\section*{Silicide thickness from molar volumes: the stress-free assumption}

\subsection*{Result and conventions}

A planar metal film M of thickness $h$ on silicon converts completely to $\mathrm{MSi}_n$. Silicon comes from the substrate below; no atoms are lost or gained at the edges; the area $A$ stays fixed. Let $V_{\mathrm{M}}$, $V_{\mathrm{Si}}$ and $V_{\mathrm{sil}}$ be the stress-free volumes per mole of M atoms, Si atoms and $\mathrm{MSi}_n$ formula units. The consumed silicon depth and the silicide thickness are then
\begin{equation}
d_0 = n h\,\frac{V_{\mathrm{Si}}}{V_{\mathrm{M}}}, \qquad
t_0 = h\,\frac{V_{\mathrm{sil}}}{V_{\mathrm{M}}} .
\end{equation}

\textbf{Assumption examined:} metal and silicide films have their stress-free molar volumes. The silicon substrate is kept stress-free throughout. Thicknesses $h$ and $t$ are those of the films attached to the substrate. Tensile stress is positive.

\subsection*{Where the assumption enters}

Let $N$ be the moles of M atoms over area $A$, and let primes mark actual molar volumes in the attached films. Counting atoms gives
\begin{equation}
\frac{N}{A}=\frac{h}{V'_{\mathrm{M}}}, \qquad
d = n\,\frac{N}{A}\,V_{\mathrm{Si}}, \qquad
t = \frac{N}{A}\,V'_{\mathrm{sil}} .
\end{equation}
Setting $V'_{\mathrm{M}}=V_{\mathrm{M}}$ and $V'_{\mathrm{sil}}=V_{\mathrm{sil}}$ returns $d_0$ and $t_0$. The assumption thus enters twice: in the metal inventory, and in the volume of the product.

\subsection*{First correction}

\textbf{Step 1: volume change.} For a small strain $\varepsilon$,
\begin{equation}
\frac{V'}{V}=\det(1+\varepsilon)=1+\theta+O(\varepsilon^2), \qquad
\theta=\varepsilon_{11}+\varepsilon_{22}+\varepsilon_{33}.
\end{equation}

\textbf{Step 2: metal under film stress.} Take a cubic metal, linear elasticity, equal in-plane stress $\sigma_{\mathrm{M}}$ in all directions and a traction-free surface. With unit film normal $\nu$,
\begin{equation}
\sigma_{ij}=\sigma_{\mathrm{M}}(\delta_{ij}-\nu_i\nu_j), \qquad
\sigma_{11}+\sigma_{22}+\sigma_{33}=2\sigma_{\mathrm{M}} .
\end{equation}
In the cube axes $\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33})$, and cyclically. Adding the three relations gives
\begin{equation}
\theta_{\mathrm{M}}=\frac{2\sigma_{\mathrm{M}}}{C_{11}+2C_{12}} .
\end{equation}
The normal $\nu$ has dropped out: the volume change does not depend on film orientation.

\textbf{Step 3: silicide.} Model it as isotropic, with bulk modulus $B_{\mathrm{s}}$ and equal in-plane stress $\sigma_{\mathrm{s}}$. The same sum, with $C_{11}+2C_{12}=3B_{\mathrm{s}}$, gives
\begin{equation}
\theta_{\mathrm{s}}=\frac{2\sigma_{\mathrm{s}}}{3B_{\mathrm{s}}} .
\end{equation}

\textbf{Step 4: insert and expand.} To first order in the strains,
\begin{equation}
d=d_0(1-\theta_{\mathrm{M}}), \qquad
t=t_0(1+\theta_{\mathrm{s}}-\theta_{\mathrm{M}}) .
\end{equation}

Reading the signs:
\begin{itemize}
\item Tensile metal holds fewer atoms in a given $h$, so both $d$ and $t$ fall.
\item Tensile silicide takes more volume per formula unit. At fixed $N/A$, this raises $t$ and leaves $d$ unchanged.
\item The two corrections to $t$ cancel when $\theta_{\mathrm{s}}=\theta_{\mathrm{M}}$, that is, when
\begin{equation}
\sigma_{\mathrm{s}}=\frac{3B_{\mathrm{s}}}{C_{11}+2C_{12}}\,\sigma_{\mathrm{M}} .
\end{equation}
\end{itemize}

\subsection*{Size for a Pt film converted to PtSi}

Here $n=1$ and $h=20$ nm. Compiled room-temperature values for Pt (Blaschke) are $C_{11}=346.7$ GPa and $C_{12}=250.7$ GPa.

Assumed model parameters:
\begin{itemize}
\item $V_{\mathrm{M}}=9$, $V_{\mathrm{Si}}=12$ and $V_{\mathrm{sil}}=18$ cm$^3$/mol;
\item $\sigma_{\mathrm{M}}=1$ GPa before reaction and $\sigma_{\mathrm{s}}=1$ GPa after it, both at room temperature;
\item $B_{\mathrm{s}}=200$ GPa.
\end{itemize}

The volume strains are $\theta_{\mathrm{M}}=0.236$\,\% and $\theta_{\mathrm{s}}=0.333$\,\%. For this model film:

\begin{center}
\begin{tabular}{lcc}
Quantity & Stress-free value (nm) & First correction (pm)\\
\hline
Silicon depth & 26.7 & $-62.9$\\
Silicide thickness & 40 & $39.0$
\end{tabular}
\end{center}

The silicide correction is positive because $\theta_{\mathrm{s}}>\theta_{\mathrm{M}}$. It would vanish at $\sigma_{\mathrm{s}}=0.707$ GPa.

Step 4 is plotted here as the first corrections to $t$ and $d$ against the silicide stress, with $h=20$ nm, $\sigma_{\mathrm{M}}=1$ GPa and the other model values held fixed. The correction to $t$ rises linearly and changes sign where the two volume strains are equal, while the correction to $d$ stays constant.

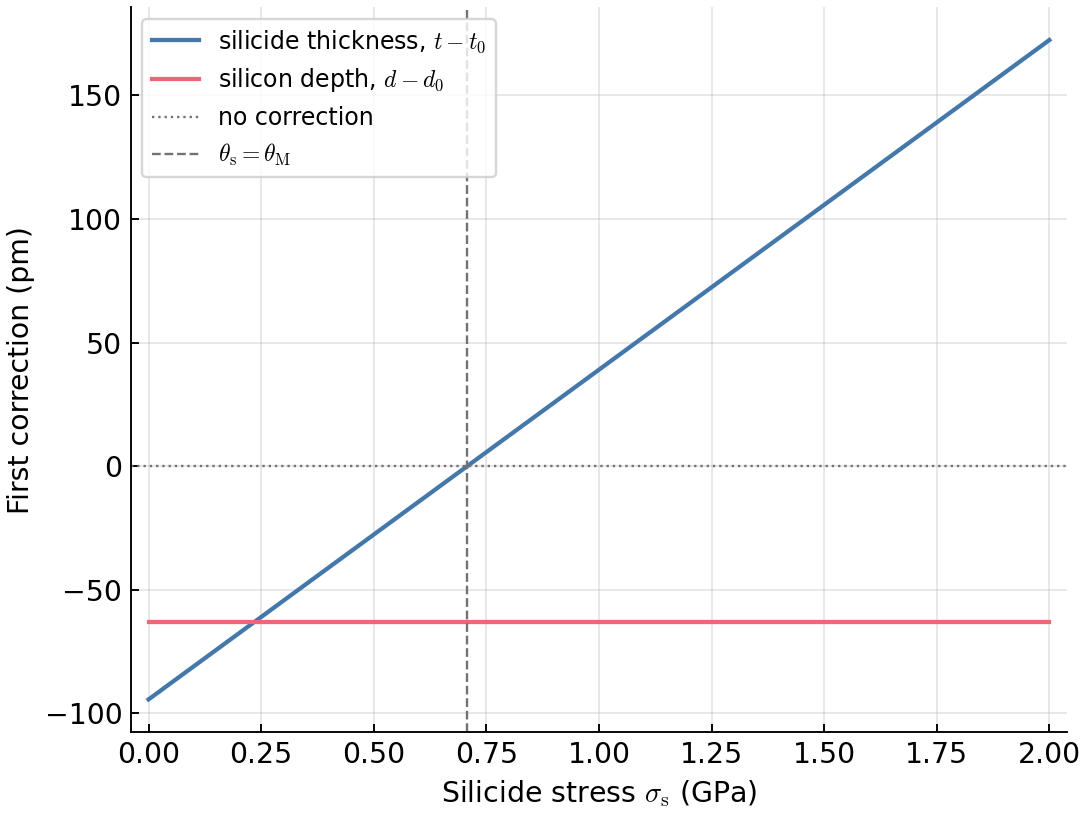

\textbf{Check on a (001) metal film.} Zero normal stress requires
\begin{equation}
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel, \qquad
\varepsilon_\parallel=\frac{C_{11}\,\sigma_{\mathrm{M}}}{(C_{11}-C_{12})(C_{11}+2C_{12})} .
\end{equation}
The model values give $\varepsilon_\parallel=0.426$\,\% and $\varepsilon_\perp=-0.616$\,\%. The normal contraction offsets part of the in-plane expansion, and $2\varepsilon_\parallel+\varepsilon_\perp=\theta_{\mathrm{M}}$. Keeping the full determinant with these strains lowers the silicon depth by 0.232\,\%, against 0.236\,\% at first order.

\subsection*{Consequence for metering the metal}

Suppose the film is specified by its mass per area $m_A$ instead of $h$. With molar mass $W_{\mathrm{M}}$, $N/A=m_A/W_{\mathrm{M}}$ and
\begin{equation}
d=n\,\frac{m_A}{W_{\mathrm{M}}}\,V_{\mathrm{Si}}, \qquad
t=\frac{m_A}{W_{\mathrm{M}}}\,V_{\mathrm{sil}}(1+\theta_{\mathrm{s}}) .
\end{equation}
The metal stress leaves both expressions. The silicide stress remains in $t$.